## Question: When does a hydrogen microplasma between two cooled walls run away thermally?

I am modelling a hydrogen microplasma at 200 Torr that reduces the surface of one of two parallel walls. Both walls are held at $T_w$ and their separation is $L$. The gas has constant thermal conductivity $\kappa$, and the plasma heats it locally at the rate $q_0\exp[b(T-T_w)]$ per unit volume. I have been given the condition that $bq_0L^2/(4\kappa)$ must stay below about 0.878, with a central temperature rise of about 1.19$/b$ at the limit. Where do these two numbers come from, and what happens beyond the limit?

## Answer

The two numbers come from a boundary-value problem that can be solved in closed form. Its solutions form a one-parameter family, and the heating parameter has a maximum along that family. Below the maximum there are two steady profiles, at the maximum there is one, and above it there is none.

### 1. Premises and scaling

Put the origin midway between the walls, so that the gas fills $-L/2<x<L/2$. The premises are:

- The temperature depends on $x$ alone, and the gas is at rest.
- Heat moves by conduction, with constant $\kappa>0$.
- The heat given to the gas per unit volume and time is $q(T)=q_0e^{b(T-T_w)}$, with $q_0>0$ and $b>0$ prescribed.
- Both walls impose $T(\pm L/2)=T_w$.

Here $q_0$ is the heating rate that the law assigns to gas at wall temperature. In a steady state, the divergence of the heat flux $-\kappa\,dT/dx$ equals the local heating:

$$
\kappa\frac{d^2T}{dx^2}+q_0e^{b(T-T_w)}=0 .
$$

Define

$$
\theta=b(T-T_w),\qquad \xi=\frac{2x}{L},\qquad \delta=\frac{bq_0L^2}{4\kappa}.
$$

Since $d^2T/dx^2=(4/bL^2)\,d^2\theta/d\xi^2$, multiplying the heat balance by $bL^2/(4\kappa)$ gives

$$
\theta''+\delta e^{\theta}=0,\qquad \theta(\pm1)=0, \tag{1}
$$

where a prime means $d/d\xi$. The 4 in $\delta$ appears because lengths are scaled by the half-width $L/2$.

### 2. The profile is symmetric

Equation (1) gives $\theta''<0$, so $\theta$ is strictly concave. With zero values at both walls it is positive inside and has a single maximum, at some $\xi_0$, where $\theta'=0$.

The reflected function $\theta(2\xi_0-\xi)$ obeys the same differential equation and has the same value and slope at $\xi_0$. By the uniqueness theorem for initial-value problems it coincides with $\theta(\xi)$ wherever both are defined.

Suppose $\xi_0>0$. The wall point $\xi=1$ is then reflected to $2\xi_0-1$, which lies strictly between the walls. Symmetry would require $\theta=0$ there, contradicting $\theta>0$ inside. The case $\xi_0<0$ is excluded in the same way using the other wall. Hence $\xi_0=0$, and the maximum $\theta_m=\theta(0)$ lies at the centre.

### 3. Integrating the equation

Multiply (1) by $\theta'$ and integrate from the centre, where $\theta'=0$:

$$
\tfrac12\theta'^2=\delta\left(e^{\theta_m}-e^{\theta}\right).
$$

For $\xi>0$ the temperature falls toward the wall, so the negative root applies:

$$
\theta'=-\sqrt{2\delta\left(e^{\theta_m}-e^{\theta}\right)}.
$$

Now introduce $s\ge0$ through $e^\theta=e^{\theta_m}/\cosh^2s$. Then

$$
\theta'=-2s'\tanh s,\qquad e^{\theta_m}-e^\theta=e^{\theta_m}\tanh^2s .
$$

Substituting both and dividing by $-2\tanh s$, which is nonzero away from the centre, gives

$$
s'=\sqrt{\frac{\delta e^{\theta_m}}{2}}\equiv a .
$$

The right-hand side is constant and $s(0)=0$, so $s=a\xi$. Therefore

$$
\theta(\xi)=\theta_m-2\ln\cosh(a\xi). \tag{2}
$$

This expression is even in $\xi$, so it also covers the other half of the gap.

The wall condition $\theta(1)=0$ gives $e^{\theta_m}=\cosh^2a$. Inserting this in $a^2=\delta e^{\theta_m}/2$ yields

$$
\boxed{\;\delta=\frac{2a^2}{\cosh^2a},\qquad \theta_m=2\ln\cosh a\;} \tag{3}
$$

Conversely, every $a>0$ gives a solution: differentiating (2) twice gives $\theta''=-2a^2/\cosh^2(a\xi)$, which equals $-\delta e^\theta$ when (3) holds. The steady profiles at a given $\delta$ therefore correspond one-to-one to the positive roots $a$ of the first relation in (3).

For weak heating, $a\to0$ gives $\delta\simeq2a^2$ and $\theta_m\simeq a^2$, so $\theta_m\simeq\delta/2$. In dimensional form the central rise is $q_0L^2/(8\kappa)$, the parabolic-profile result for uniform heating.

### 4. The largest possible heating parameter

Differentiate the first relation in (3):

$$
\frac{d\delta}{da}=\frac{4a}{\cosh^2a}\left(1-a\tanh a\right).
$$

The function $a\tanh a$ has derivative $\tanh a+a/\cosh^2a>0$. It rises from zero without bound, so exactly one positive number $a_c$ satisfies

$$
a_c\tanh a_c=1 .
$$

Thus $\delta(a)$ rises for $a<a_c$ and falls for $a>a_c$. It starts at zero, and it returns to zero as $a\to\infty$ because $\cosh a\ge e^a/2$ implies $\delta\le8a^2e^{-2a}$.

At the maximum, $1/\cosh^2a_c=1-\tanh^2a_c=1-1/a_c^2$. Equation (3) becomes

$$
\delta_c=2(a_c^2-1),\qquad
\theta_{m,c}=\ln\frac{a_c^2}{a_c^2-1}. \tag{4}
$$

The numerical root is $a_c=$ 1.1997, which gives $\delta_c=$ 0.8785 and $\theta_{m,c}=$ 1.187.

By continuity and the monotonicity on either side of $a_c$, the number of steady profiles is:

- two for $0<\delta<\delta_c$;
- one for $\delta=\delta_c$;
- none for $\delta>\delta_c$.

In the original variables, a steady conduction profile exists if and only if

$$
\boxed{\;\frac{bq_0L^2}{4\kappa}\le\delta_c\;}
$$

The central rise $\theta_m/b$ increases with $a$. On the cooler branch, $a<a_c$, it stays below $\theta_{m,c}/b$ and reaches that value at the limit. The hotter branch has larger central rises, so $\theta_{m,c}/b$ is the greatest rise of the cooler branch, including its endpoint.

The curve has a single maximum, where $\theta_m=$ 1.19 and $\delta=$ 0.878. It shows the heating parameter $\delta$ against the scaled central rise $\theta_m$ for the whole family (3), with the cooler branch to the left of the maximum and the hotter branch to the right. A horizontal line at a positive $\delta$ below $\delta_c$ meets both branches, while one above $\delta_c$ meets neither.

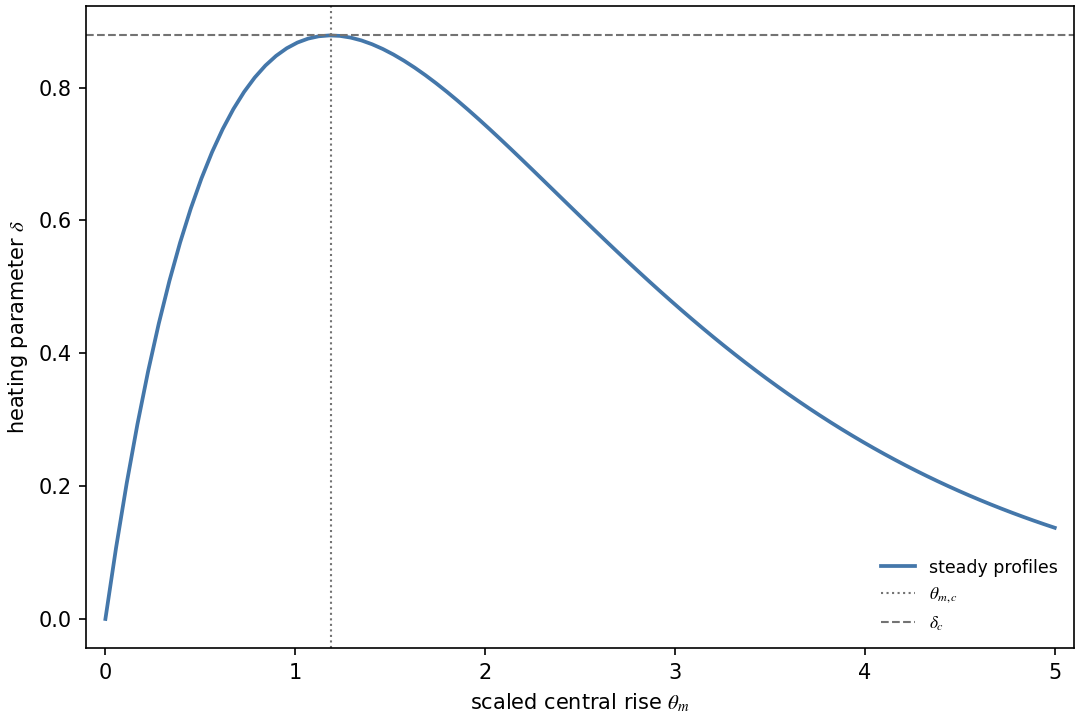

### 5. Which branch survives a disturbance?

Add two premises: the gas has a constant heat capacity $C$ per unit volume, and $q_0$ stays fixed while the temperature changes. With the scaled time $\tau=4\kappa t/(CL^2)$, the heat equation is

$$
\frac{\partial\theta}{\partial\tau}=\frac{\partial^2\theta}{\partial\xi^2}+\delta e^\theta .
$$

Add a small disturbance $\varphi(\xi)e^{-\lambda\tau}$ to a steady profile and keep the first order:

$$
\varphi''+V\varphi=-\lambda\varphi,\qquad
V=\frac{2a^2}{\cosh^2(a\xi)},\qquad \varphi(\pm1)=0. \tag{5}
$$

The disturbance decays when the lowest eigenvalue $\lambda_1$ is positive and can grow when it is negative. To find the sign, use the function

$$
\varphi_0=1-a\xi\tanh(a\xi),
$$

which satisfies $\varphi_0''+V\varphi_0=0$ by direct differentiation. It need not vanish at the walls.

**Cooler branch, $a<a_c$.** Here $\varphi_0>0$ throughout the closed gap. By Sturm–Liouville theory the lowest eigenfunction $\varphi_1$ can be chosen positive inside, with $\varphi_1'(-1)>0$ and $\varphi_1'(1)<0$. Multiply its equation by $\varphi_0$, subtract $\varphi_1$ times the equation for $\varphi_0$, and integrate across the gap. Integration by parts gives

$$
\lambda_1\int_{-1}^{1}\varphi_0\varphi_1\,d\xi
=\varphi_0(1)\left[\varphi_1'(-1)-\varphi_1'(1)\right]>0 .
$$

Hence $\lambda_1>0$, and the cooler profile is linearly stable.

**Hotter branch, $a>a_c$.** Now $\varphi_0$ vanishes at $\xi=\pm a_c/a$, inside the gap. Take a trial function $\psi$ equal to $\varphi_0$ between these zeros and zero outside them. Integration by parts gives

$$
\int_{-1}^{1}\left(\psi'^2-V\psi^2\right)d\xi
=-\int_{-a_c/a}^{a_c/a}\varphi_0\left(\varphi_0''+V\varphi_0\right)d\xi=0 .
$$

The Rayleigh principle then gives $\lambda_1\le0$. If $\lambda_1$ were zero, $\psi$ would be a minimiser and hence a solution of (5) across the whole gap. A solution that vanishes on an interval vanishes everywhere, which $\psi$ does not. So $\lambda_1<0$, and the hotter profile is unstable at fixed $q_0$.

### 6. Why exceeding the limit means runaway

Let $\delta>\delta_c$ and start with the gas at wall temperature, $\theta=0$. The heating rate of change $u=\partial\theta/\partial\tau$ satisfies

$$
\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\xi^2}+\delta e^\theta u,
\qquad u(\pm1,\tau)=0,
$$

and equals $\delta>0$ inside the gap at the start. The parabolic maximum principle keeps $u\ge0$, so the temperature never decreases at any point.

If $\theta$ remained bounded, this monotone evolution would converge to a steady solution of (1), by standard parabolic regularity. No such solution exists for $\delta>\delta_c$. The model temperature therefore cannot remain bounded: this is the thermal runaway.

### 7. What must be held fixed?

The bound concerns a prescribed $q_0$, which differs from a prescribed total heat input. From (2), the heat flux into one wall is

$$
-\kappa\left.\frac{dT}{dx}\right|_{L/2}
=\frac{2\kappa}{bL}\,2a\tanh a .
$$

The heat reaching both walls, per unit area of the slab, is therefore

$$
P_A=\frac{8\kappa}{bL}\,a\tanh a. \tag{6}
$$

Because $a\tanh a$ increases from zero without bound, each positive $P_A$ corresponds to exactly one steady profile. Prescribing the total heat thus removes the upper bound on steady existence, with $q_0$ adjusting according to (3). At the turning point $a_c\tanh a_c=1$, so the heat load there is simply $8\kappa/(bL)$.

### 8. Numbers for the hydrogen microplasma

Take a pressure of 200 Torr, walls at 400 K and a gap of 0.5 mm. For the model, assume $\kappa=$ 0.25 W/(m K), $b=$ 0.01 K$^{-1}$ and $q_0=$ 200 W/cm³ at this pressure. Then

$$
\delta=\frac{bq_0L^2}{4\kappa}
$$

equals 0.500, which is below $\delta_c$. Solving (3) on both sides of $a_c$ gives the two steady profiles. The last column of the table is the turning point reached by raising $q_0$ with the other parameters fixed.

| Quantity | Cooler profile | Hotter profile | Turning point |
|---|---:|---:|---:|
| $q_0$ (W/cm³) | 200 | 200 | 351 |
| $a$ | 0.589 | 2.13 | 1.20 |
| Central rise (K) | 32.9 | 290 | 119 |
| Central heating divided by $q_0$ | 1.39 | 18.1 | 3.28 |
| Heat to both walls (W/cm²) | 12.5 | 82.7 | 40 |

The stable profile has a central temperature of 433 K. Doubling $q_0$ at the same gap would cross the limit. At the original $q_0$, the largest gap with a steady profile is

$$
L_{\max}=\sqrt{\frac{4\kappa\delta_c}{bq_0}},
$$

or 0.663 mm.

The pressure also fixes the gas density once the temperature is known. Taking the neutral gas as ideal and its pressure as uniform, $N=p/(k_BT)$. The density is 4.83 × 10¹⁸ cm⁻³ at the walls and 4.46 × 10¹⁸ cm⁻³ at the centre of the stable profile.

For this model, the runaway bound is therefore $q_0\le$ 351 W/cm³, and the central rise at the bound is 119 K.